\section*{Defect clustering in a square quadrat: limits and scaling}

\subsection*{Premises and conventions}

Defects are points in the plane, no two at the same place. The pattern is stationary with density $D$ and pair correlation $g(\mathbf r)$: the expected number of ordered pairs of distinct defects, the first in $d^2r_1$ and the second in $d^2r_2$, is $D^2 g(\mathbf r_1-\mathbf r_2)\,d^2r_1\,d^2r_2$. Write $h=g-1$. The count $N$ in a region $W$ of area $A$ has mean $\mu=DA$ and finite variance. The variance-to-mean ratio is $F$. The clustering parameter $\alpha$ is that of the negative binomial law with the same mean and variance, whose variance is $\mu+\mu^2/\alpha$.

\subsection*{Results}

\textbf{Count identity.} For every such pattern,
\begin{equation}
F=1+\frac{D}{A}\int_W\!\int_W h(\mathbf r_1-\mathbf r_2)\,d^2r_1\,d^2r_2 ,
\qquad
\frac1\alpha=\frac1{A^2}\int_W\!\int_W h(\mathbf r_1-\mathbf r_2)\,d^2r_1\,d^2r_2 .
\label{id}
\end{equation}
The second relation defines a negative binomial match if the integral is positive. If the integral is zero, $F=1$ and $\alpha$ is infinite; if it is negative, no such match exists.

\textbf{Model and scaling function.} Let $W$ be a square of side $L$, and let
\begin{equation}
h(r)=b\,e^{-r^2/\ell^2},\qquad b>0 .
\label{model}
\end{equation}
The correlation length $\ell$ is thus the distance at which $h$ has fallen to $1/e$ of its value at contact. With $s=L/\ell$,
\begin{equation}
\frac1\alpha=b\,J(s)^2,\qquad
F=1+D\ell^2\,b\,s^2J(s)^2,\qquad
J(s)=\frac{\sqrt\pi\,\mathrm{erf}(s)}{s}-\frac{1-e^{-s^2}}{s^2}.
\label{J}
\end{equation}

\textbf{Dimensional analysis.} The four quantities $D$, $L$, $\ell$ and $b$ form three dimensionless groups, $s$, $b$ and $D\ell^2$. Dimensions alone allow $\alpha$ to depend on all three. The identity removes $D\ell^2$ and makes $1/\alpha$ linear in $b$, so one function of one variable, $J(s)$, remains.

\textbf{Small and large squares.} Define the correlation area $K=\int h\,d^2r=\pi b\ell^2$ and the number $m=DK$. Then
\begin{align}
s\to0:&\quad \frac1\alpha=b\left[1-\frac{s^2}{3}+O(s^4)\right],
& F-1&=bDL^2\left[1-\frac{s^2}{3}+O(s^4)\right],\label{small}\\
s\to\infty:&\quad \frac1\alpha=\frac{K}{L^2}\left[1-\frac{2}{\sqrt\pi\,s}+O(s^{-2})\right],
& F-1&=m\left[1-\frac{2}{\sqrt\pi\,s}+O(s^{-2})\right].\label{large}
\end{align}
In a small square $\alpha$ tends to the constant $1/b$ while $F-1$ grows with the area. In a large square $F$ saturates at $1+m$ while $\alpha$ grows with the area.

The scaled inverse clustering parameter $1/(b\alpha)=J(s)^2$ is plotted against $s=L/\ell$, together with its leading forms for small and large squares; the curve is the same for all $b$ and $D$. It lies below both forms and passes gradually from one to the other. Where they cross, at $s=\sqrt\pi$, it has fallen to 0.47 of their common value.

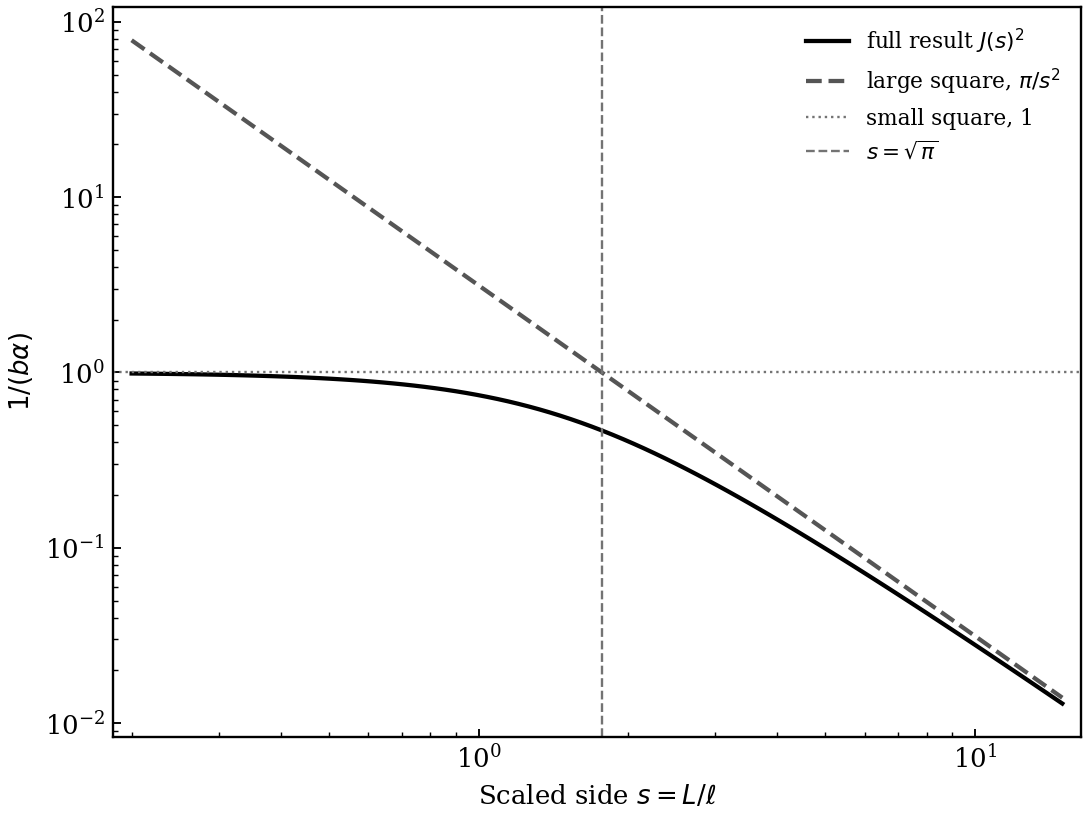

\textbf{Crossovers.} The leading forms of $1/\alpha$ meet at $L=\sqrt\pi\,\ell$. The clustering part of the variance equals the Poisson part, $F=2$, at the side $L_2=s_2\ell$ given by
\begin{equation}
s_2J(s_2)=\varepsilon,\qquad \varepsilon=\frac1{\ell\sqrt{Db}}=\sqrt{\frac{\pi}{m}} .
\label{cross}
\end{equation}
This equation has one solution if $m>1$ and none if $m\le1$. Its limits are
\begin{equation}
s_2=\varepsilon+\frac{\varepsilon^3}{6}+O(\varepsilon^5)\quad(m\to\infty),
\qquad
s_2\simeq\frac{1}{\sqrt\pi\,(1-m^{-1/2})}\quad(m\to1^+).
\label{crosslim}
\end{equation}

\subsection*{Regimes of the other parameters}

\textbf{Correlation length.} The limit depends on what is held fixed. At fixed $b$, equation (\ref{small}) gives $1/\alpha\to b$ as $\ell\to\infty$, and equation (\ref{large}) gives $1/\alpha\to0$ as $\ell\to0$. At fixed $K$ the order is reversed:
\begin{equation}
\frac1\alpha=\frac{K}{L^2}\left[1-\frac{2\ell}{\sqrt\pi L}+\dots\right]\ (\ell\to0),
\qquad
\frac1\alpha=\frac{K}{\pi\ell^2}\left[1-\frac{L^2}{3\ell^2}+\dots\right]\ (\ell\to\infty).
\end{equation}

\textbf{Density.} At fixed $g$ and $L$, $\alpha$ does not depend on $D$. The relative standard deviation $c$ of the count obeys $c^2=1/\mu+1/\alpha$, hence
\begin{equation}
c=\mu^{-1/2}\left[1+\frac{\mu}{2\alpha}+\dots\right]\ (\mu\ll\alpha),
\qquad
c=\alpha^{-1/2}\left[1+\frac{\alpha}{2\mu}+\dots\right]\ (\mu\gg\alpha).
\end{equation}
The leading forms meet at $\mu=\alpha$, which is again $F=2$.

\textbf{Contact value and yield.} Let $Y$ be the zero-count probability of the matched negative binomial law, $Y=(1+\mu/\alpha)^{-\alpha}$. It is the yield under two further premises: each defect is fatal, and the counts follow that law. At fixed $\mu$ and $s$, weak and strong clustering give
\begin{equation}
\ln Y=-\mu+\frac{\mu^2}{2\alpha}+\dots\ (b\to0),
\qquad
\ln Y=-\alpha\ln\frac{\mu}{\alpha}-\frac{\alpha^2}{\mu}+\dots\ (b\to\infty),
\label{Y}
\end{equation}
with $1/\alpha=bJ^2$. The first limit is the Poisson yield; in the second $Y\to1$. For large squares at fixed $D$, $b$ and $\ell$,
\begin{equation}
\ln Y=-DL^2\left[\frac{\ln(1+m)}{m}+\frac{2}{\sqrt\pi\,s}\left(\frac{\ln(1+m)}{m}-\frac1{1+m}\right)+O(s^{-2})\right].
\label{Ylarge}
\end{equation}
The leading term is proportional to area, with the effective density $\ln(1+m)/K$ in place of $D$.

\subsection*{Numbers for a pit map}

Take a model pit map of a GaN-on-Si layer with $\ell=$ 1 mm and square transistors of side $L=$ 1 mm. The pit density $D=$ 0.5 mm$^{-2}$ and the contact value $b=$ 2 are assumed, so the numbers below belong to the model.

The transistor has $s=$ 1.0 and $J=$ 0.862. It follows that $\alpha=$ 0.674, $\mu=$ 0.500 and $F=$ 1.74. The matched yield is 0.688, against 0.607 for a Poisson count of the same mean.

The leading forms of $1/\alpha$ cross at 1.77 mm, above the transistor side. Here $m=$ 3.14, so a side with $F=2$ exists; it is $L_2=$ 1.24 mm. The transistor therefore lies on the small side of both crossovers, and its Poisson variance exceeds its clustering variance.

The table adds a smaller and a larger square on the same map. Its last column replaces $J$ by the larger of the two lower bounds in equation (\ref{bounds}).

\begin{center}
\begin{tabular}{cccc}
\hline
Side (mm) & $F$ & $\alpha$ & $\alpha$ from bound\\
\hline
0.2 & 1.04 & 0.507 & 0.507\\
1 & 1.74 & 0.674 & 0.720\\
5 & 3.47 & 5.06 & 5.06\\
\hline
\end{tabular}
\end{center}

\subsection*{Proofs}

\textbf{Count identity.} The square $N^2$ counts all ordered pairs of defects in $W$. The pairs of a defect with itself number $N$; the others have expectation $D^2\iint g$. Therefore
\begin{equation}
\mathrm{Var}\,N=DA+D^2\int_W\!\int_W g\,d^2r_1d^2r_2-D^2A^2
=DA+D^2\int_W\!\int_W h\,d^2r_1d^2r_2 .
\end{equation}
Division by $DA$ gives $F$. Equating the variance to $\mu+\mu^2/\alpha$ and dividing the excess by $\mu^2=D^2A^2$ gives $1/\alpha$; the density cancels.

\textbf{The model exists.} Let cluster centres form a Poisson pattern of density $\kappa$. Each centre has a Poisson number of defects with mean $\nu$, displaced independently by a Gaussian of variance $\sigma^2$ per axis. Then $D=\kappa\nu$. Two distinct defects of one cluster have a Gaussian separation of variance $2\sigma^2$ per axis, and defects of different clusters are uncorrelated. The excess pair density is $\kappa\nu^2$ times the density of that separation, so
\begin{equation}
h(r)=\frac{\kappa\nu^2}{D^2}\,\frac{e^{-r^2/4\sigma^2}}{4\pi\sigma^2}
=\frac{e^{-r^2/4\sigma^2}}{4\pi\sigma^2\kappa}.
\end{equation}
This is equation (\ref{model}) with $\ell=2\sigma$ and $b=1/(\pi\ell^2\kappa)$. Every positive choice of $D$, $b$ and $\ell$ can be reached. In this construction $K=1/\kappa$ and $m=\nu$, the mean number of defects per cluster.

\textbf{Scaling function.} The Gaussian factorises in the two coordinates. For one coordinate, pairs in $[0,L]$ with separation $\pm u$ have total weight $2(L-u)$. With $u=Lt$ the normalised integral is
\begin{equation}
J(s)=2\int_0^1(1-t)\,e^{-s^2t^2}\,dt ,
\label{Jint}
\end{equation}
and integration gives equation (\ref{J}). Two coordinates give $J^2$.

\textbf{Expansions and bounds.} From $e^{-x}\ge1-x$ in equation (\ref{Jint}), $J\ge1-s^2/6$. The next term of the exponential contributes at order $s^4$, so $J^2=1-s^2/3+O(s^4)$. For large $s$, extend the integral over $u/\ell$ to infinity and subtract the tail:
\begin{equation}
J(s)=\frac{\sqrt\pi}{s}-\frac1{s^2}+\frac{2}{s^2}\int_0^\infty v\,e^{-(s+v)^2}dv .
\label{tail}
\end{equation}
The last term is positive. Since $(s+v)^2\ge s^2+2sv$, it is at most $e^{-s^2}/(2s^4)$. Squaring gives equation (\ref{large}). Both truncations are lower bounds,
\begin{equation}
J(s)\ge1-\frac{s^2}{6},\qquad J(s)\ge\frac{\sqrt\pi}{s}-\frac1{s^2},
\label{bounds}
\end{equation}
so the larger one is the closer. Their difference times $s^2$ is $p(s)=1-\sqrt\pi\,s+s^2-s^4/6$. Its derivative $2s-2s^3/3-\sqrt\pi$ is at most $4/3-\sqrt\pi<0$, so the bounds change order once, at $s_*=$ 1.13. The error of the first bound grows with $s$, because $e^{-x}-1+x$ grows with $x$; that of the second falls, by equation (\ref{tail}). The larger bound therefore has its greatest absolute error at $s_*$, where it is 0.045.

\textbf{Crossover in the variance.} From $sJ(s)=2\int_0^s(1-u/s)e^{-u^2}du$,
\begin{equation}
\frac{d}{ds}\,[sJ(s)]=\frac{2}{s^2}\int_0^s u\,e^{-u^2}du=\frac{1-e^{-s^2}}{s^2}>0 .
\end{equation}
Thus $sJ$ rises from $0$ towards $\sqrt\pi$ and takes the value $\varepsilon$ once if $\varepsilon<\sqrt\pi$, that is, if $m>1$. Inverting $s-s^3/6+O(s^5)=\varepsilon$ gives the first limit in equation (\ref{crosslim}). Inverting $\sqrt\pi-1/s=\varepsilon$, with a remainder of at most $e^{-s^2}/(2s^3)$, gives the second.

\textbf{Yield.} The negative binomial law is a Poisson law whose mean is gamma distributed with shape $\alpha$ and mean $\mu$. Averaging the Poisson zero-count probability over that gamma law gives $Y=(1+\mu/\alpha)^{-\alpha}$. Expanding $\ln(1+q)$ for small and for large $q=\mu/\alpha$ gives equation (\ref{Y}). For large squares, $q=m(1-\eta)+O(s^{-2})$ with $\eta=2/(\sqrt\pi s)$. Expanding $\ln Y=-\mu\ln(1+q)/q$ to first order in $\eta$ gives equation (\ref{Ylarge}).

\subsection*{Large squares for a general pair correlation}

The large-square law does not need the Gaussian form. If $\int(1+r)|h|\,d^2r$ is finite, then
\begin{equation}
\frac{L^2}{\alpha}=\int h\,d^2r-\frac1L\int(|x|+|y|)\,h\,d^2r+o(L^{-1}) .
\label{general}
\end{equation}
For the proof, let $w=(1-|x|/L)_+(1-|y|/L)_+$ be the overlap of the square with its copy shifted by $(x,y)$, divided by $L^2$; the subscript sets negative values to zero. Then $L^2/\alpha=\int h\,w\,d^2r$. The quantity $L(1-w)$ is bounded by $|x|+|y|$ and tends to it as $L\to\infty$, so dominated convergence gives equation (\ref{general}).

For isotropic $h$ the angular integral of $|\cos\theta|+|\sin\theta|$ is 8, and the correction becomes $-(8/L)\int_0^\infty r^2h(r)\,dr$. Inserting equation (\ref{model}) gives $-2\sqrt\pi\,b\ell^3/L$, in agreement with equation (\ref{large}).